**Spin continuity equation and torque as spin-current divergence**

**A. Premises and conventions**

Independent electrons of effective mass M obey iħ ∂ψ/∂t = Hψ, where ψ is a two-component spinor and

H = p²/2M + U(r) − (Δ/2) σ·m(r).   (1)

Here p = −iħ∇, U is a real, spin-independent potential, σ = (σ_x, σ_y, σ_z) are the Pauli matrices, and m(r) is a static unit vector that follows the local magnetisation rigidly when it is rotated. The exchange splitting Δ is a positive constant, so the exchange energy is lower for spins parallel to m.

The number density is n = ψ†ψ. The spin density is an angular momentum density,

s_i = (ħ/2) ψ†σ_iψ.

The first index of a spin current Q_ij names the spin component and the second the direction of flow. Repeated indices are summed, and ∂_j is the derivative along coordinate j. The shorthand

G_ij = Im(ψ†σ_i ∂_jψ)

is used throughout. For several electrons, all densities and currents are sums over occupied orbitals. The equations below are linear in these bilinear quantities, so they hold for the sums too.

**B. Continuity equation without spin–orbit coupling**

Inserting ∂ψ/∂t = Hψ/(iħ) and its adjoint into the time derivative of s_i gives

∂s_i/∂t = (ħ/2) · 2 Re[ψ†σ_iHψ/(iħ)] = Im(ψ†σ_iHψ).   (2)

The three parts of H contribute separately.

*Potential.* Since σ_i is Hermitian, ψ†σ_iψ is real, and Im(ψ†σ_iUψ) = 0.

*Kinetic energy.* The product rule gives

∂_jG_ij = Im[(∂_jψ)†σ_i(∂_jψ)] + Im(ψ†σ_i∂_j∂_jψ).

The first term vanishes because σ_i is Hermitian. Hence

Im[ψ†σ_i(−ħ²/2M)∇²ψ] = −∂_j[(ħ²/2M) G_ij].

*Exchange.* From σ_iσ_j = δ_ij + iε_ijkσ_k,

Im[ψ†σ_i(−Δ/2)σ_jm_jψ] = −(Δ/2) ε_ijk m_j ψ†σ_kψ = −(Δ/ħ)(m × s)_i = (Δ/ħ)(s × m)_i.

Adding the parts yields the spin continuity equation

∂s_i/∂t + ∂_jQ_ij = (Δ/ħ)(s × m)_i,  Q_ij = (ħ²/2M) Im(ψ†σ_i∂_jψ).   (3)

**C. Torque on the magnetisation**

The exchange energy is E_ex = −(Δ/ħ)∫ s·m dV. Rotate m by a small angle vector δφ(r) while the electron state is held fixed. Then δm = δφ × m, and the identity s·(δφ × m) = δφ·(m × s) gives

δE_ex = −(Δ/ħ)∫ δφ·(m × s) dV.

The torque density is minus the derivative of the energy with respect to the rotation angle. The electrons therefore exert on the magnetisation of a volume V the torque

τ = (Δ/ħ)∫_V m × s dV.   (4)

This is opposite to the exchange torque on the electron spins in (3).

In a steady state ∂s/∂t = 0. Integrating (3) over V and applying Gauss's theorem, with outward unit normal N on the surface, gives

τ_i = −∫_V ∂_jQ_ij dV = −∮ Q_ijN_j dA.   (5)

The torque on the magnetisation equals the net spin flux entering through the surface. The premises are a steady spin density and a Hamiltonian of the form (1).

**D. Rashba coupling and the source term**

Now let the electrons move in the xy plane. Densities are per area, j runs over x and y, and i still runs over x, y and z. Add to (1) the Rashba term with a uniform coefficient α,

H_R = (α/ħ)(σ_xp_y − σ_yp_x) = −iα(σ_x∂_y − σ_y∂_x).   (6)

Its contribution to (2) is −α Re[ψ†σ_i(σ_x∂_y − σ_y∂_x)ψ]. The products of Pauli matrices, together with Re(ψ†∂_jψ) = ∂_jn/2, give

- i = x: −(α/2)∂_yn − αG_zx
- i = y: +(α/2)∂_xn − αG_zy
- i = z: α(G_xx + G_yy)

The density gradients are divergences and belong to the current. The spin current becomes

Q_ij = (ħ²/2M) G_ij + q_ij,  q_xy = αn/2,  q_yx = −αn/2,   (7)

with all other q_ij zero. This is the current built from the symmetrised product of spin and velocity,

Q_ij = (ħ/2) Re[ψ†(σ_iv_j + v_jσ_i)ψ]/2,

because v = (i/ħ)[H, r] has the components v_x = p_x/M − (α/ħ)σ_y and v_y = p_y/M + (α/ħ)σ_x.

The remaining terms contain G_zx, G_zy, G_xx and G_yy, for which q_ij = 0. With k_R = Mα/ħ² they can be written through Q itself, since αG_ij = 2k_R(ħ²/2M)G_ij. The result is

∂s_i/∂t + ∂_jQ_ij = (Δ/ħ)(s × m)_i + T_i,   (8)

T_x = −2k_RQ_zx,  T_y = −2k_RQ_zy,  T_z = 2k_R(Q_xx + Q_yy).   (9)

Integrating over an area A with boundary C in a steady state, and using (4) per area, gives

τ_i = −∮_C Q_ijN_j dl + ∫_A T_i dA.   (10)

Entering spin flux and torque now differ by the integrated source. In a spatially uniform steady state the divergence vanishes and (Δ/ħ) m × s = T, so any torque comes from the source alone.

The division in (10) refers to the current (7). Replacing Q_ij by Q_ij + P_ij and T_i by T_i + ∂_jP_ij leaves (8) unchanged for any smooth P_ij. The torque (4) does not depend on this choice.

**E. A solvable steady state**

Take U = 0, α > 0 and m along +y throughout the plane. For motion along x, H commutes with σ_y. The states with σ_y = ±1 and wavenumber k have energies ħ²k²/2M ∓ (αk + Δ/2). At a common energy E > Δ/2, the right-moving solutions are

k_± = ±k_R + √[k_R² + 2M(E ± Δ/2)/ħ²].   (11)

Their velocities, ħk_±/M ∓ α/ħ, equal ħ/M times the square roots and are positive. Define K = (k_+ + k_−)/2 and κ = k_+ − k_−. Subtracting the two energy conditions gives ħ²Kκ/M = 2αK + Δ, or

κ = M(Δ + 2αK)/(ħ²K).   (12)

The equal-weight superposition with spin along +z at x = 0 is

ψ = √n e^{iKx} (cos(κx/2), −sin(κx/2))ᵀ.

Its spin density is s = (ħn/2)(−sin κx, 0, cos κx). Since ψ†σ_yψ = 0, the particle flux per width is j = nħK/M. Differentiating the spinor gives

Q_xx = −(ħj/2) sin κx,  Q_zx = (ħj/2) cos κx.

Consider a strip 0 < x < L. The currents through its two side edges are equal and uniform, so their net contribution is zero. Per unit width, the entering flux of z spin is

Φ_z = Q_zx(0) − Q_zx(L) = (ħj/2)(1 − cos κL).   (13)

With (m × s)_z = −s_x, equation (4) gives τ_z = (Δn/2κ)(1 − cos κL) per width. The integrated source is −(2k_R/κ)Φ_z. Inserting (12) and n = jM/(ħK),

τ_z = Φ_z Δ/(Δ + 2αK),  ∫T_z dx = −Φ_z 2αK/(Δ + 2αK).   (14)

These satisfy (10). For α = 0 the whole entering flux becomes torque on the magnetisation. For α > 0 part of it leaves the spin system through spin–orbit coupling.

**F. Numerical illustration: a model InGaAs/InAlAs gas**

Consider a model Rashba gas of the InGaAs/InAlAs kind, exchange-coupled to a magnet with m along y. All its parameters are assumed: M = 0.05 m_e, with m_e the electron mass, α = 10 meV nm, Δ = 5 meV, E = 80 meV and L = 50 nm. A beam of electrons in the state of section E carries an assumed charge current of magnitude 1 A/m per width. The values below are the contribution of this beam.

Equation (11) gives k_+ = 0.336 nm⁻¹ and k_− = 0.312 nm⁻¹. Thus K = 0.324 nm⁻¹ and κ = 0.0232 nm⁻¹. The spin–orbit energy 2αK = 6.48 meV exceeds Δ. With j equal to the current per width divided by the elementary charge, (13) and (14) give:

| Quantity per width | Value (J/m) |
|---|---|
| Entering z-spin flux Φ_z | 1.98 × 10⁻¹⁶ |
| Integrated source ∫T_z dx | −1.12 × 10⁻¹⁶ |
| Torque on the magnetisation τ_z | 8.64 × 10⁻¹⁷ |

The magnetisation receives a fraction 0.436 of the entering z-spin flux, and the source removes the fraction 0.564. In this model, equating the torque with the entering flux would overestimate τ_z by a factor of 2.30.

The entering z-spin flux Φ_z and the torque τ_z, both per width and in units of ħj/2, are plotted against the Rashba coefficient α, with M = 0.05 m_e, Δ = 5 meV, E = 80 meV and L = 50 nm held fixed. The two coincide at α = 0, and with increasing α the torque grows much more slowly than the flux. The gap between the curves is the magnitude of the integrated source.

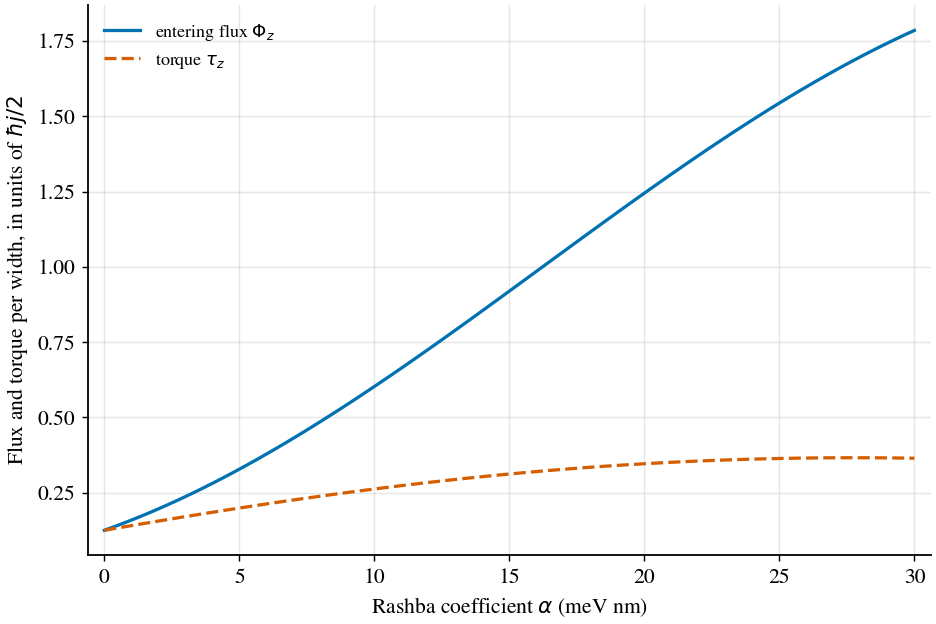

